\section*{Stress and thickness loss when a TiO$_2$ film crystallises on a rigid wafer}

\subsection*{Problem}

An amorphous TiO$_2$ film grown by atomic layer deposition converts completely to anatase while it stays bonded to a rigid wafer. I want the stress that the densification leaves in the film and the thickness that the film loses.

\textbf{Data for film A.}
\begin{itemize}
\item Thickness before conversion: $t_0=40$ nm.
\item Anatase lattice constants: $a=3.7845$ \AA{} and $c=9.5143$ \AA{} at room temperature (compiled values, Horn 1972). The tetragonal cell holds four TiO$_2$ units.
\item Atomic masses: $m_{\mathrm{Ti}}=47.867$ amu and $m_{\mathrm{O}}=15.999$ amu.
\item Assumed density of the amorphous film: $\rho_a=3.80$ g/cm$^3$.
\item Assumed elastic constants of the converted film: Young's modulus $E=150$ GPa and Poisson's ratio $\nu=0.28$.
\end{itemize}

\textbf{Data for film B.} This film has the same initial thickness and, after conversion, the same elastic constants, but its amorphous density is unknown. The exercise supplies a thickness loss of $0.40$ nm with an uncertainty of $0.05$ nm.

\textbf{Find}
\begin{enumerate}
\item[(a)] the free volume shrinkage $q$ of film A;
\item[(b)] its stress and its force per unit width;
\item[(c)] its thickness loss and final thickness;
\item[(d)] its density after conversion on the wafer;
\item[(e)] the stress, the free shrinkage and the original density of film B.
\end{enumerate}

\subsection*{Premises and signs}

I count extension and tension as positive. The shrinkage $q$ and the fractional thickness loss $\delta$ are positive when the film contracts. My premises are these:
\begin{itemize}
\item The amorphous film is free of stress, and conversion changes neither its mass nor its composition. Both states are free of pores.
\item The converted film is isotropic on average and linearly elastic. Without the wafer it would shrink equally in all directions.
\item The wafer keeps every in-plane length of the film fixed. There is no slip, cracking or plastic flow, and I consider a region away from the film edges.
\item I compare both states at room temperature. Film and wafer have equal thermal expansion, so heating and cooling add no misfit.
\item I keep strains to first order in $q$.
\end{itemize}

\subsection*{Derivation}

I split the conversion into two steps. First I detach the film in thought and let it crystallise freely. Its volume changes from $V_a$ to $V_c=(1-q)V_a$. For equal shrinkage in three directions, each length changes by the factor $(1-q)^{1/3}$, so the free strain is
\begin{equation}
\varepsilon^{\mathrm{free}}_{xx}=\varepsilon^{\mathrm{free}}_{yy}=\varepsilon^{\mathrm{free}}_{zz}=-\frac{q}{3}.
\end{equation}

Next I stretch the crystallised film in its plane until it fits the wafer again, and then I bond it. The total in-plane strain must vanish. The elastic part therefore cancels the free part:
\begin{equation}
\varepsilon^{\mathrm{el}}_{xx}=\varepsilon^{\mathrm{el}}_{yy}=+\frac{q}{3}.
\end{equation}

The top surface carries no load, so $\sigma_{zz}=0$. By symmetry $\sigma_{xx}=\sigma_{yy}=\sigma$. Hooke's law in the plane gives
\begin{equation}
\frac{q}{3}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}=\frac{1-\nu}{E}\,\sigma ,
\end{equation}
and hence
\begin{equation}
\boxed{\sigma=\frac{E\,q}{3(1-\nu)}}
\end{equation}
For $q>0$ this stress is tensile: the crystal wants to be smaller than the area to which it is bonded.

The in-plane tension also thins the film. Hooke's law along the normal gives
\begin{equation}
\varepsilon^{\mathrm{el}}_{zz}=-\frac{2\nu}{E}\,\sigma=-\frac{2\nu}{1-\nu}\,\frac{q}{3}.
\end{equation}
I add the free strain to get the total normal strain, whose negative is the thickness loss:
\begin{equation}
\delta=-\varepsilon_{zz}=\frac{q}{3}\left(1+\frac{2\nu}{1-\nu}\right),
\end{equation}
\begin{equation}
\boxed{\delta=\frac{t_0-t_1}{t_0}=\frac{q(1+\nu)}{3(1-\nu)}}
\end{equation}
Here $t_1$ is the final thickness.

\textbf{Check by energy.} I write $e=q/3$ for the imposed in-plane elastic strain and $e_z$ for the normal one. The elastic energy per volume is
\begin{equation}
w=\frac{\lambda}{2}(2e+e_z)^2+\mu(2e^2+e_z^2),
\end{equation}
with
\begin{equation}
\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)}.
\end{equation}
The free surface lets $e_z$ adjust until $\partial w/\partial e_z=0$. This gives
\begin{equation}
e_z=-\frac{2\lambda}{\lambda+2\mu}\,e=-\frac{2\nu}{1-\nu}\,e ,
\end{equation}
the same normal strain as before.

\textbf{Two limits.} For $\nu=0$ the film loses $\delta=q/3$, its free normal shrinkage. As $\nu\to1/2$ the elastic deformation conserves volume, and the loss tends to $\delta=q$: the whole volume shrinkage then appears in the thickness.

Adding the Poisson contraction to the free normal strain gives the ratio $\delta/q$, which is plotted here against $\nu$ and depends on neither $q$ nor $E$. The curve leaves the free value 1/3 at $\nu=0$ and rises ever more steeply to 1 at $\nu=1/2$. At the assumed $\nu=0.28$ the ratio is $0.593$, and the height above the horizontal line is the part due to the in-plane tension.

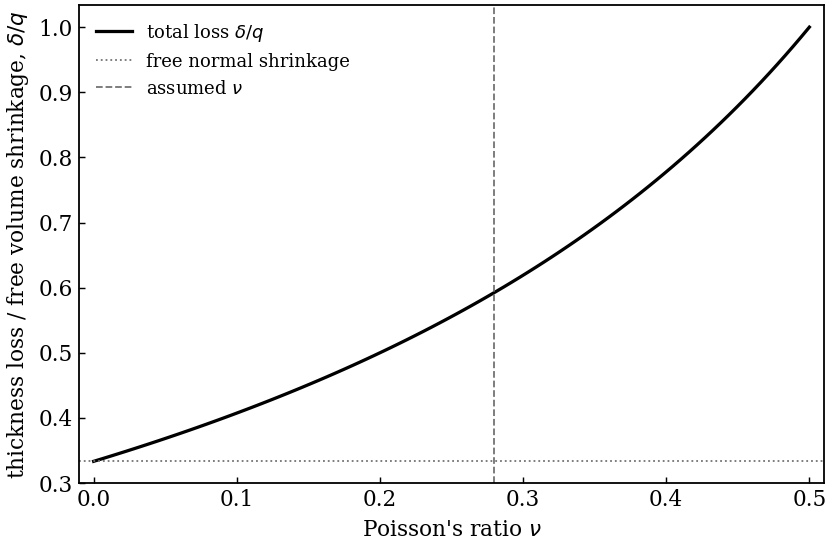

\subsection*{(a) Free shrinkage of film A}

The volume of the anatase cell is
\begin{equation}
V_{\mathrm{cell}}=a^2c=136.3\ \text{\AA}^3 .
\end{equation}
Four TiO$_2$ units in this volume give the density of the unstrained crystal:
\begin{equation}
\rho_c=\frac{4(m_{\mathrm{Ti}}+2m_{\mathrm{O}})}{a^2c}=3.893\ \text{g/cm}^3 .
\end{equation}
At fixed mass the volume is inversely proportional to the density, so
\begin{equation}
q=1-\frac{V_c}{V_a}=1-\frac{\rho_a}{\rho_c}=0.0239.
\end{equation}
This is a shrinkage of $2.39$ \%. It rests on the assumed $\rho_a$, and so do the results that follow for film A.

Because $q$ comes from a small density difference, I also note how it responds to $\rho_a$:
\begin{equation}
\frac{dq}{q}=-\frac{\rho_a}{\rho_c-\rho_a}\,\frac{d\rho_a}{\rho_a}.
\end{equation}
The prefactor has the magnitude $40.9$. A small fractional error in the amorphous density is multiplied by this number in $q$, and equally in $\sigma$ and $\delta$.

\subsection*{(b) Stress and force per width}

With $E$ in GPa and $q$ and $\nu$ without units, the stress comes out in GPa:
\begin{equation}
\sigma=\frac{(150\ \text{GPa})(0.0239)}{3(1-0.28)}=1.66\ \text{GPa}.
\end{equation}
The corresponding in-plane elastic strain is $q/3$, or $0.795$ \%. To leading order, the force per unit width of film is
\begin{equation}
f=\sigma t_0=66.3\ \text{N/m}.
\end{equation}

I check the linear step at this value of $q$. Relative to the free crystal, the extension that restores the wafer length is
\begin{equation}
(1-q)^{-1/3}-1=\frac{q}{3}+\frac{2q^2}{9}+\dots
\end{equation}
The full expression exceeds $q/3$ by $1.62$ \% of $q/3$. This is the geometric correction to the misfit strain alone; Hooke's law stays a premise.

\subsection*{(c) Thickness loss}

The fractional loss is
\begin{equation}
\delta=\frac{(0.0239)(1+0.28)}{3(1-0.28)}=0.0141.
\end{equation}
The absolute loss and the final thickness are
\begin{equation}
t_0-t_1=\delta t_0=0.566\ \text{nm},\qquad t_1=39.43\ \text{nm}.
\end{equation}
The loss exceeds $q/3$ because of the Poisson contraction, but it stays below $q$ because the stretched film keeps part of its former volume.

\subsection*{(d) Density of the bonded film}

The area is fixed, so the mass per area gives $\rho_a t_0=\rho_f t_1$ for the final density $\rho_f$:
\begin{equation}
\rho_f=\frac{\rho_a}{1-\delta}=3.855\ \text{g/cm}^3 .
\end{equation}
This lies between $\rho_a$ and $\rho_c$. The elastic volume strain explains the gap to $\rho_c$:
\begin{equation}
\theta=2\,\frac{q}{3}-\frac{2\nu}{1-\nu}\,\frac{q}{3}
=\frac{2(1-2\nu)}{3(1-\nu)}\,q=q-\delta=0.00972.
\end{equation}
The estimate $\rho_c/(1+\theta)$ differs from $\rho_f$ by $0.0235$ \%. I can trace this difference through the product
\begin{equation}
(1-q)(1+\theta)=1-\delta-q\theta .
\end{equation}
The two densities agree to first order, and the remainder comes from the second-order term $q\theta$.

\subsection*{(e) Film B from its thickness loss}

Here I know $\delta$ instead of $q$. Dividing the two boxed results removes $q$:
\begin{equation}
\sigma=\frac{E}{1+\nu}\,\delta .
\end{equation}
The same relation follows from the difference of Hooke's laws along $x$ and $z$. The isotropic free strain cancels in that difference, which leaves $\varepsilon_{xx}-\varepsilon_{zz}=\delta=(1+\nu)\sigma/E$.

The reading gives $\delta_B=0.40/40=0.0100$. The stress is therefore
\begin{equation}
\sigma_B=\frac{150\ \text{GPa}}{1+0.28}\,(0.0100)=1.17\ \text{GPa},
\end{equation}
with an uncertainty of $0.146$ GPa from the thickness loss. The free shrinkage is
\begin{equation}
q_B=\frac{3(1-\nu)}{1+\nu}\,\delta_B=0.0169,
\end{equation}
and the original density follows as
\begin{equation}
\rho_{a,B}=\rho_c(1-q_B)=3.827\ \text{g/cm}^3 ,
\end{equation}
with an uncertainty of $0.008$ g/cm$^3$ from the same source.

If I had put $\delta_B$ in place of $q_B$ in the stress formula, I would have obtained $0.694$ GPa. That is too low by the factor $(1+\nu)/[3(1-\nu)]=0.593$. The thickness loss must first be converted to a free volume shrinkage, or used with the modulus $E/(1+\nu)$.

The two routes also respond differently to Poisson's ratio. For an assumed increase of $0.02$ in $\nu$, the first-order changes are
\begin{equation}
\left.\frac{d\sigma}{\sigma}\right|_{q}=\frac{d\nu}{1-\nu}=2.78\ \%,
\end{equation}
\begin{equation}
\left.\frac{d\sigma}{\sigma}\right|_{\delta}=-\frac{d\nu}{1+\nu}=-1.56\ \%.
\end{equation}
At fixed $E$, the stress found from the thickness loss is thus the less sensitive of the two to $\nu$.

\subsection*{Results}

\begin{center}
\begin{tabular}{lcc}
 & Film A & Film B \\
\hline
Free volume shrinkage (\%) & 2.39 & 1.69 \\
Tensile stress (GPa) & 1.66 & 1.17 \\
Thickness loss (nm) & 0.566 & 0.40 \\
Amorphous density (g/cm$^3$) & 3.80 & 3.827 \\
\end{tabular}
\end{center}

These are results of the model with the assumed elastic constants. Film B has the smaller free shrinkage and therefore the smaller stress.